# Two contact sites decide between rolling and sliding

Dear colleague,

A sphere of radius $R$ is held on a wall by a normal force $F_{\mathrm{ad}}$ through a contact of radius $a$. A liquid shears it, and the wall shear stress $\tau$ is raised slowly from zero. The sphere begins to roll before it begins to slide if

$$\frac{a}{R}<k f ,$$

where $f$ is the static friction coefficient and $k$ = 1.37. I derive this below from a contact with two sites, put numbers in, and then show that a full contact disc has the same threshold.

## Premises and signs

The $x$ axis points downstream, $z$ points away from the wall, and the wall is the plane $z=0$. The sphere's centre is at $(0,0,R)$. The undisturbed flow is $u_x=\dot\gamma z$, so $\tau=\eta\dot\gamma$ with viscosity $\eta$. A moment about the $y$ axis counts as positive when it turns the top of the sphere downstream.

The model has four premises:

1. The flow is creeping flow past a rigid, undeformed sphere that touches the plane and is at rest.
2. $F_{\mathrm{ad}}>0$ is the magnitude of the total attraction towards the wall, and it acts along the line $x=y=0$. The contact reaction is counted separately and can push but not pull.
3. At each place in the contact, the tangential reaction is at most $f$ times the normal reaction.
4. The stress rises slowly enough for the sphere to stay in static balance until a balance condition fails.

Rolling begins when the moment balance can no longer be kept with reactions that push. Sliding begins when the force balance along $x$ can no longer be kept within the friction limit. The condition that fails at the lower $\tau$ names the first motion.

## The load from the liquid

O'Neill's creeping-flow solution gives the drag $F$ and the torque $T$ about the sphere's centre:

$$F=6\pi c_F\,\tau R^2,\qquad T=4\pi c_T\,\tau R^3 ,$$

with $c_F$ = 1.701 and $c_T$ = 0.944. The drag acts at height $R$ above the contact plane, and the torque turns the sphere in the same sense. The total moment about the contact is therefore

$$M=RF+T=C_M\,\tau R^3,\qquad C_M=6\pi c_F+4\pi c_T .$$

With $F=C_F\,\tau R^2$ and $C_F=6\pi c_F$, the two coefficients are $C_F$ = 32.1 and $C_M$ = 43.9.

The lift vanishes under premise 1. Creeping flow is linear, so reversing the shear reverses every force, including $F_z$. Turning the whole arrangement by half a turn about the $z$ axis also reverses the shear, but it leaves $F_z$ unchanged. Both statements hold together if $F_z=0$.

## Why two sites, and what they carry

Take a single contact site at the origin first. Its reaction passes through the origin and has no moment about it. The attraction has none either, so nothing balances $M>0$. One site is too few.

Now place two sites on the flow axis, a front site at $x=+a$ and a rear site at $x=-a$. Their normal reactions are $N_f$ and $N_r$. Balance of normal force and of moment about the $y$ axis gives

$$N_f+N_r=F_{\mathrm{ad}},\qquad a\,(N_f-N_r)=M .$$

The solution is

$$N_f=\frac12\left(F_{\mathrm{ad}}+\frac{M}{a}\right),\qquad N_r=\frac12\left(F_{\mathrm{ad}}-\frac{M}{a}\right).$$

The flow shifts load from the rear site to the front site. The rear reaction reaches zero at $M=aF_{\mathrm{ad}}$. Beyond that point the balance would need a rear site that pulls, which premise 2 excludes. Rolling thus begins at

$$\tau_{\mathrm{roll}}=\frac{F_{\mathrm{ad}}\,a}{C_M R^3} .$$

For sliding, let $Q_f$ and $Q_r$ be the tangential reactions, counted positive upstream. They must satisfy $Q_f+Q_r=F$, with $|Q_f|\le fN_f$ and $|Q_r|\le fN_r$. Adding the limits gives the necessary condition

$$F\le f\,(N_f+N_r)=fF_{\mathrm{ad}} .$$

It is also sufficient while both normal reactions push, because the choice $Q_i=F N_i/F_{\mathrm{ad}}$ then satisfies both local limits. The transfer of load from rear to front leaves the total friction limit unchanged. Sliding thus begins at

$$\tau_{\mathrm{slide}}=\frac{fF_{\mathrm{ad}}}{C_F R^2} .$$

The ratio of the two thresholds is

$$\frac{\tau_{\mathrm{slide}}}{\tau_{\mathrm{roll}}}=k f\,\frac{R}{a},\qquad k=\frac{C_M}{C_F}=1+\frac{2c_T}{3c_F} .$$

Rolling comes first when this ratio exceeds 1, which is the condition $a/R<kf$. At equality both balances fail at the same stress.

The formula for $k$ shows what the torque does. With the drag alone, acting at height $R$, the condition would be $a/R<f$. The torque $T$ adds to the overturning moment without adding to the drag, and it widens the rolling range by the factor $k$.

## Numbers for a sphere of your size

Your setting is a silica sphere on thermal oxide in water. I take its diameter as 100 nm, so $R$ = 50 nm. The other parameters are assumed, and the results belong to the model:

- an assumed attraction $F_{\mathrm{ad}}$ = 10⁻⁹ N;
- an assumed contact radius $a$ = 3 nm, which gives $a/R$ = 0.0600;
- two assumed friction coefficients, $f$ = 0.3 in case A and $f$ = 0.03 in case B.

| Quantity | Case A | Case B |
|---|---|---|
| $f$ | 0.3 | 0.03 |
| $kf$ | 0.411 | 0.0411 |
| $a/R$ | 0.0600 | 0.0600 |
| $\tau_{\mathrm{roll}}$ (Pa) | 546 | 546 |
| $\tau_{\mathrm{slide}}$ (Pa) | 3740 | 374 |
| First motion | rolling | sliding |

In case A the rear site unloads while the drag uses a fraction 0.146 of the friction limit. The front site then carries the whole normal load and still holds against sliding.

In case B the friction limit is reached first. At that moment the rear site still carries a fraction 0.158 of $F_{\mathrm{ad}}$, so the moment balance is intact.

The rolling threshold is compared with the sliding thresholds of cases A ($f$ = 0.3) and B ($f$ = 0.03) as the contact radius $a$ varies, with $R$ = 50 nm and $F_{\mathrm{ad}}$ = 10⁻⁹ N held fixed. The rolling threshold rises with $a$ and crosses the constant sliding thresholds at $a=kfR$, which is 2.05 nm in case B and 20.5 nm in case A. The assumed contact radius lies between the two crossings, so the first motion differs between the cases.

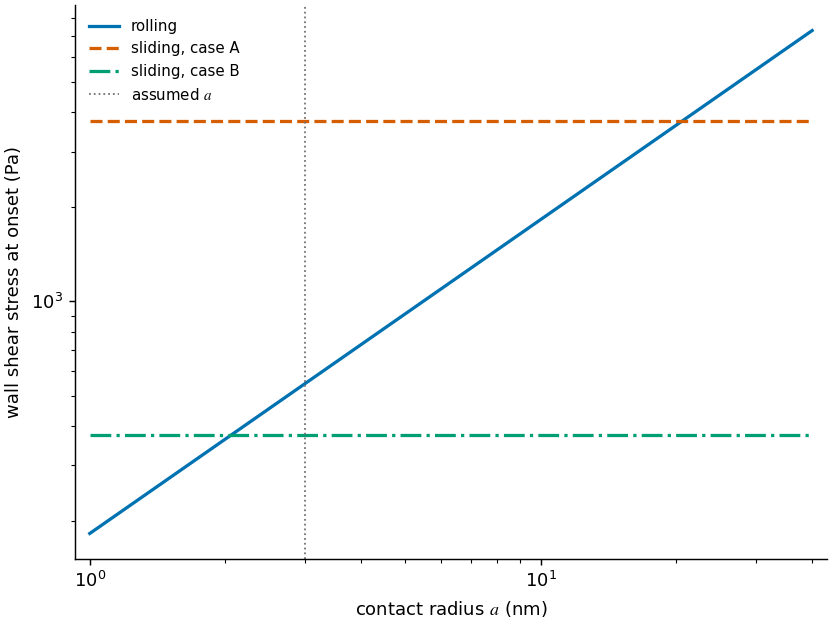

To check the creeping-flow premise, I assume a liquid of density $\rho$ = 1000 kg/m³ and viscosity $\eta$ = 0.001 kg/(m s). The Reynolds number built with the sphere's radius is

$$\mathrm{Re}=\frac{\rho\dot\gamma R^2}{\eta}=\frac{\rho\tau R^2}{\eta^2} .$$

At $\tau_{\mathrm{roll}}$ it equals 0.00137, which is below one hundredth. The first motion in case B occurs at a lower stress, so its Reynolds number is lower still.

## The same threshold for a contact disc

Two sites are a drastic picture of a contact. Replace them by a disc of radius $a$ that carries a pressure $p(x,y)\ge 0$. The balances become

$$\int p\,dA=F_{\mathrm{ad}},\qquad \int x\,p\,dA=M .$$

No point of the disc has $x>a$, so

$$M=\int x\,p\,dA\le a\int p\,dA=aF_{\mathrm{ad}} .$$

A disc can therefore carry no larger moment than the two sites do. It remains to show that it can carry every smaller one. Take the family

$$p_n(x)=p_0\left(1+\frac{x}{a}\right)^n,\qquad n\ge 0 ,$$

with $p_0$ fixed by the normal load. The chord of the disc at position $x$ has length $2\sqrt{a^2-x^2}$. With $t=(1+x/a)/2$, the load is distributed over $0\le t\le 1$ in proportion to $t^{\,n+1/2}(1-t)^{1/2}$. The load-weighted mean of $t$ is a ratio of beta functions:

$$\langle t\rangle=\frac{B(n+\tfrac52,\tfrac32)}{B(n+\tfrac32,\tfrac32)}=\frac{n+\tfrac32}{n+3} .$$

Since $x=a(2t-1)$, the moment is

$$M=F_{\mathrm{ad}}\,a\,\bigl(2\langle t\rangle-1\bigr)=aF_{\mathrm{ad}}\,\frac{n}{n+3} .$$

Write $m=M/(aF_{\mathrm{ad}})$. The pressure that balances a given $m$ has the exponent

$$n=\frac{3m}{1-m} ,$$

which is finite and non-negative for $0\le m<1$. Hence the disc can be in moment balance for every $M<aF_{\mathrm{ad}}$ and for no $M>aF_{\mathrm{ad}}$. Its threshold is that of the two sites.

Friction carries over in the same way. Integrating the local limit over the disc gives $F\le fF_{\mathrm{ad}}$. The upstream traction $q=(F/F_{\mathrm{ad}})\,p$ has the resultant $F$ and obeys $q\le fp$ whenever $F\le fF_{\mathrm{ad}}$. Because $p_n$ is even in $y$, this traction has no moment about the $z$ axis. Both thresholds agree with the two-site model, and so does $a/R<kf$.

Case B gives a numerical comparison. When sliding begins, $m$ = 0.685. The two sites balance this moment by unequal reactions, and the disc can balance it with the exponent $n$ = 6.52.

The models differ in how the contact unloads. Suppose the disc pressure is required to vary linearly with $x$. The pressure at the rear edge then reaches zero at $n=1$, where $M=aF_{\mathrm{ad}}/4$. This is the start of unloading at one edge, while other pressures on the same disc can still balance a larger moment. In the two-site model, loss of the rear contact and loss of balance coincide.

## Reading your own onset data

Three consequences follow under the premises above.

**The order of events does not depend on the attraction at fixed $a$.** Both thresholds are proportional to $F_{\mathrm{ad}}$, which cancels from their ratio. If a change of chemistry alters $F_{\mathrm{ad}}$ but neither $a$ nor $f$, the sphere starts to move at a different stress, but in the same manner.

**The first motion bounds the friction coefficient.** If rolling comes first, then $f>a/(kR)$. For the assumed contact radius this means $f$ > 0.0438. If sliding comes first, the inequality is reversed.

**The onset stress gives the attraction once the motion is identified.** The onset stress $\tau_*$ is the smaller of the two thresholds. Solving for the attraction gives

$$F_{\mathrm{ad}}=\tau_*R^2\,\max\left(\frac{C_M R}{a},\,\frac{C_F}{f}\right).$$

Take a made-up reading of $\tau_*$ = 200 Pa, with the radius, contact radius and friction coefficient of case A. The rolling term is the larger one, and $F_{\mathrm{ad}}$ = 3.66 × 10⁻¹⁰ N. Reading the same onset as sliding would give 5.34 × 10⁻¹¹ N, too small by the factor $kfR/a$ = 6.85. Identify the motion first, then convert the stress into a force.